Charging of an insulator above the second yield crossover: limits and scaling

1. Model

I consider a planar insulating sheet of thickness d, relative permittivity ε and ohmic conductivity κ on a grounded electrode. A broad, uniform electron beam arrives at normal incidence with a current density of magnitude J. I place the trapped charge in the top surface and count the capacitance to the back electrode alone, C = εε₀/d per unit area. The sheet starts uncharged.

With e > 0 the elementary charge, V the surface potential and E₀ the beam energy at ground potential, the landing energy is E = E₀ + eV. I take J to be independent of V while E > 0. The total yield σ(E) counts secondary and backscattered electrons per incident electron. It is smooth, falls through one at E₂ < E₀ with nonzero slope, and stays below one for E₂ < E ≤ E₀. Until section 8, every emitted electron escapes. Charge balance gives

C dV/dt = J[σ(E₀ + eV) − 1] − κV/d.  (1)

2. Fixed point and stability

For κ = 0 the right side of (1) is negative while E > E₂. The surface therefore charges negatively and slows the beam until E = E₂, that is, towards

Vₛ = −(E₀ − E₂)/e.  (2)

Linearising about this point, I get d(V − Vₛ)/dt = (eJ/C)σ′(E₂)(V − Vₛ). Since σ′(E₂) < 0, a disturbance of either sign decays, with time constant τ = C/(eJ|σ′(E₂)|). Without leakage, J and C set the pace and drop out of the final potential.

3. Dimensional analysis

For the scaling I assume σ = (E₂/E)^n with n > 0, and write U = E₂/e. The seven quantities V, t, E₀/e, U, J, C and κ/d are built from three independent units: voltage, time and current per area. That leaves four groups, besides the exponent n:

v = −V/U,  x₀ = E₀/E₂,  s = t/t₀,  g = κU/(Jd),  where t₀ = CU/J.

With x = E/E₂ = x₀ − v and δ = x₀ − 1, equation (1) becomes

dv/ds = 1 − (x₀ − v)^(−n) − gv.  (3)

Result (2) reads v = δ, and τ = t₀/n. I abbreviate the initial net trapped fraction as a = 1 − x₀^(−n) and the magnitude of the initial yield slope as b = n x₀^(−n−1).

For numbers I use E₀ = 2 keV, J = 100 nA/cm² and d = 100 µm. A model sheet stands in for PMMA, with assumed values E₂ = 1 keV, n = 0.5, ε = 3 and, where leakage is included, κ = 10⁻¹² S/m. All numerical results belong to this model. They begin with Vₛ = −1000 V, δ = 1, a = 0.293, t₀ = 0.266 s, τ = 0.531 s and g = 0.0100.

4. Early and late times

Setting g = 0, I separate variables in (3):

s = ∫ from x to x₀ of du/(1 − u^(−n)).  (4)

At early times dv/ds = a − bv + O(v²), so

v = as(1 − bs/2 + …).

The potential starts as a linear ramp, which bends because the slowed electrons have a higher yield.

For late times I expand the integrand near u = 1:

n/(1 − u^(−n)) = 1/(u − 1) + (n + 1)/2 + O(u − 1).  (5)

I define an amplitude A by ln(A/δ) = ∫ from 1 to x₀ of [n/(1 − u^(−n)) − 1/(u − 1)] du. Then (4) gives ns = ln[A/(x − 1)] − (n + 1)(x − 1)/2 + …, which inverts to

x − 1 = z[1 − (n + 1)z/2 + …],  z = A exp(−ns).

I place each crossover where the leading terms of two regimes meet. Here the ramp as meets the plateau δ at s_c = δ/a, or t_c = 0.907 s.

For n = 1/2 the substitution u = w² puts (4) in closed form:

s = x₀ − x + 2(√x₀ − √x) + 2 ln[(√x₀ − 1)/(√x − 1)].  (6)

Letting x → 1 gives A = 2(√x₀ − 1) exp(δ/2 + √x₀ − 1) = 2.07. The sheet reaches half of Vₛ after 0.558 s and comes within 1 % of it after 2.83 s. The incident dose Jt = CUs needed for a given potential is independent of J; for half of Vₛ it is 55.8 nC/cm².

5. Small and large beam energy

Let s_h be the scaled time to half potential, found from (4) with x = 1 + δ/2. For small δ, integrating (5) gives

s_h = (1/n)[ln 2 + (n + 1)δ/4 + O(δ²)].

For large x₀ I expand the integrand as 1 + u^(−n) + …. For 0 < n < 1 this gives

s_h = (x₀/2)[1 + 2(1 − 2^(n−1)) x₀^(−n)/(1 − n) + …].

Just above E₂ the half time thus tends to a constant. Far above E₂ it grows linearly with beam energy, because nearly the whole beam current charges the capacitor. The leading forms (ln 2)/n and δ/2 meet at δ_c = 2(ln 2)/n = 2.77, or E₀ = 3.77 keV. My setting lies below this crossover. The small-δ formula gives s_h = 2.14, within 2 % of the value 2.10 from (6).

6. Weak and strong leakage

For g > 0 the steady state obeys

1 − (x₀ − v)^(−n) = gv.  (7)

The right side of (3) equals a > 0 at v = 0 and −gδ < 0 at v = δ, and its slope, −(n x^(−n−1) + g), is negative between them. Hence (7) has one root in this interval, and that root is stable. Leakage holds the landing energy above E₂.

For weak leakage I put y = δ − v and expand (7) as ny − n(n + 1)y²/2 + … = g(δ − y). Solving order by order,

v = δ{1 − g/n + (g/n)²[1 − (n + 1)δ/2] + …}.  (8)

This expansion takes both g/n and (n + 1)δg/n to be small.

For strong leakage v is small, (7) becomes a − bv + … = gv, and

v = (a/g)(1 − b/g + …).  (9)

The leading term is V = −aJd/κ, the ohmic drop of the net trapped current. The two regimes meet at g_c = a/δ = 0.293, where the root of (7) is 0.565 of the leak-free value. Since g = t₀/t_d, with t_d = εε₀/κ the dielectric relaxation time, I find g/g_c = t_c/t_d. Result (2) therefore requires charging to be fast compared with relaxation. Here t_d = 26.6 s.

Lowering the current at fixed thickness carries the model through the crossover:

J (nA/cm²) | g | V from (7) (volts) | V from series (volts)
100 | 0.0100 | −980 | −980, by (8)
10 | 0.100 | −815 | −810, by (8)
1 | 1 | −245 | −241, by (9)
0.100 | 10 | −28.8 | −28.8, by (9)

Each series value lies within 2 % of the root. The crossover condition is Jd = κ|Vₛ|/a. It gives J = 3.41 nA/cm² at my thickness, or d = 3.41 µm at my original current.

Solving (7) at each current traces the whole crossover, which I plot as −V against J for E₀ = 2 keV, d = 100 µm and κ = 10⁻¹² S/m, with the tabulated series values as points. The potential follows the ohmic drop aJd/κ at low current and levels off towards |Vₛ| = 1000 V at high current. The two leading terms meet at J = 3.41 nA/cm², where the root falls furthest below them in relative terms and is only 0.565 of the leak-free value.

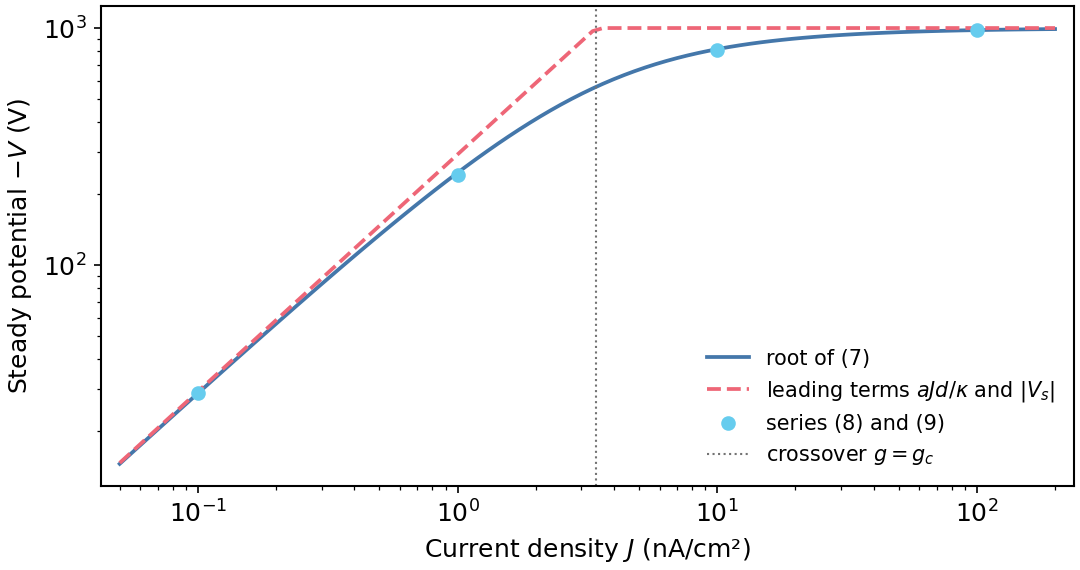

The limits g → 0 and x₀ → ∞ do not commute. At any fixed g > 0, equation (7) bounds v by 1/g, and for x₀ ≫ 1/g it gives v = (1/g)(1 − x₀^(−n) + …). The potential then saturates at −Jd/κ, whereas (2) grows without bound. The two forms meet at δ = 1/g.

7. Flat and steep yield curves

I return to g = 0. For n ln x₀ ≪ 1 the integrand of (4) is 1/(n ln u) + 1/2 + O(n), so

s = (1/n) ∫ from x to x₀ of du/ln u + v/2 + O(n).

The charging time diverges as 1/n. Also a = n ln x₀ [1 − (n ln x₀)/2 + …], so the leakage threshold g_c vanishes in proportion to n.

For n ln x ≫ 1 at fixed x > 1, the expansion 1 + u^(−n) + … gives

s = v + (x^(1−n) − x₀^(1−n))/(n − 1) + ….

The ramp now stays linear almost up to the plateau, a tends to one, and g_c tends to 1/δ. The two forms of a meet at n = 1/ln x₀ = 1.44, which puts my assumed exponent on the flat side.

8. Incomplete escape

Finally, with g = 0, I let a constant fraction f of the emitted electrons escape and return the rest to the surface. Then fσ replaces σ in (1). Provided the power law extends down to the new balance point, fσ = 1 gives

V = −(E₀ − f^(1/n) E₂)/e = Vₛ − U(1 − f)/n + O((1 − f)²).

For an assumed f = 0.9 the potential is −1190 V, against −1200 V from the linear term.

For small f I replace the power law by a yield bounded by some σ_max. If f < 1/σ_max there is no balance point, and dE/dt ≤ −(eJ/C)(1 − fσ_max). The landing energy then reaches zero in a finite time, with the surface at V = −E₀/e.